# One step size for two gradient routines

A driver minimizes the Rayleigh quotient $R(x)=x^TAx/x^Tx$ by steps $x\to x-\eta g$, renormalizing $x$ after each one. It must serve two routines. One returns the true gradient at unit length, $g=2(Ax-Rx)$; the other returns the bare residual, $g=Ax-Rx$. The driver can't know which is connected, so a single $\eta$ has to be fixed for both.

The test case is a three-state model Hamiltonian, diagonal in the basis $e_1,e_2,e_3$, with energies $E_1<E_2<E_3$. The vector is already close to the ground state $e_1$, so that only terms linear in the error matter. With the true gradient, one step multiplies the error along $e_j$ by $1-2\eta(E_j-E_1)$. The figure shows the magnitudes of such factors.

**1.** Choose the $\eta$ that gives the best guaranteed convergence, whichever routine is connected. How many steps ensure that both error parts shrink at least 1000-fold?

**2.** At this $\eta$, which error part sets the pace for each routine? Could a log of late energies reveal which routine is running? Could a log of the vectors?

**3.** In production, both energy gaps may be larger or smaller than in the model by a common factor of up to 10 %. Choose $\eta$ again.

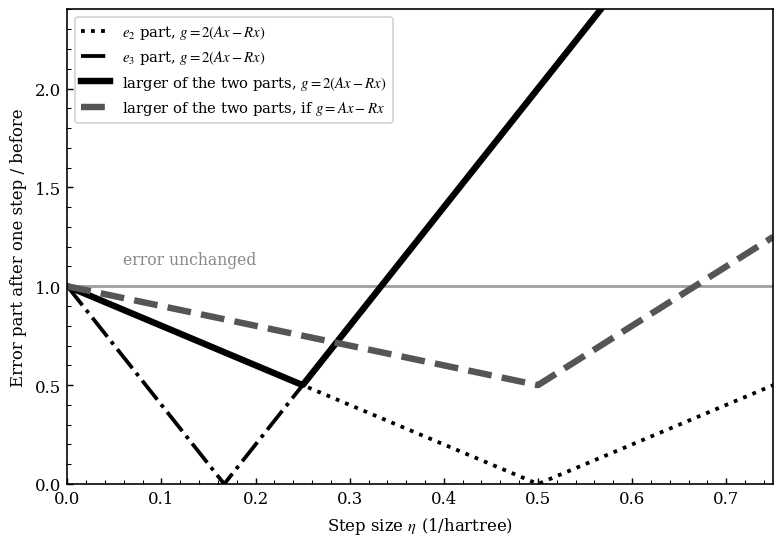

## Solution

**1.** At each $\eta$, the guarantee is the higher of the two thick curves. Left of their crossing this is the dashed curve, which is falling; right of it, the solid one, which is rising. The best common setting is therefore the crossing itself, not the minimum of either curve.

The straight segments sharpen the reading. Near the crossing, the dashed line follows $1-\eta$ and the solid line $6\eta-1$, with $\eta$ in 1/hartree. They meet at

$$\eta=\tfrac27\approx0.286\ \text{hartree}^{-1},\qquad \text{factor}=\tfrac57\approx0.714 .$$

A 1000-fold reduction needs $\ln 1000/\ln(7/5)=20.5$, so 21 steps.

**2.** For the true gradient, the solid curve at this $\eta$ lies on the dash-dotted one: $e_3$ sets the pace. That curve has already touched zero and risen again, so the multiplier is negative and the $e_3$ error changes sign at every step.

For the residual, the separate parts aren't drawn, but halving $g$ is equivalent to halving $\eta$. Read the thin curves at $\eta\approx0.14$. The dotted one is now the higher, so $e_2$ sets the pace. Neither thin curve has reached its zero there, so both errors keep their signs.

The energy error is quadratic in the vector error. If both parts are present at the start, it eventually falls by $(5/7)^2\approx0.51$ per step with either routine. The late convergence rate of the energy can't distinguish them. The vectors can: a surviving $e_3$ component that alternates in sign indicates the true gradient, and a surviving $e_2$ component of constant sign the residual.

**3.** Multiplying both gaps by $s$ has the same effect as multiplying $\eta$ by $s$, so the figure still applies if it is read at $s\eta$, with $s$ between 0.9 and 1.1. The residual routine is slowest for small gaps, the true gradient for large ones. Balance these two cases:

$$1-0.9\,\eta=6(1.1\,\eta)-1\quad\Rightarrow\quad \eta=\frac{2}{7.5}\approx0.267\ \text{hartree}^{-1}.$$

The guaranteed factor is $1-0.9\times0.267=0.76$, which means 26 steps for the 1000-fold reduction.

Keeping $\eta=2/7$ would give a worst factor of $6\times1.1\times\tfrac27-1\approx0.89$, and almost 60 steps. The asymmetry is visible at the crossing: the solid line climbs six times as steeply as the dashed line falls. When the gaps are uncertain, the setting should therefore move to the left. For the same reason, round it down: 0.26 still guarantees the reduction in 26 steps, whereas 0.27 would need 29. **Choose $\eta=0.26$ hartree$^{-1}$ for production.**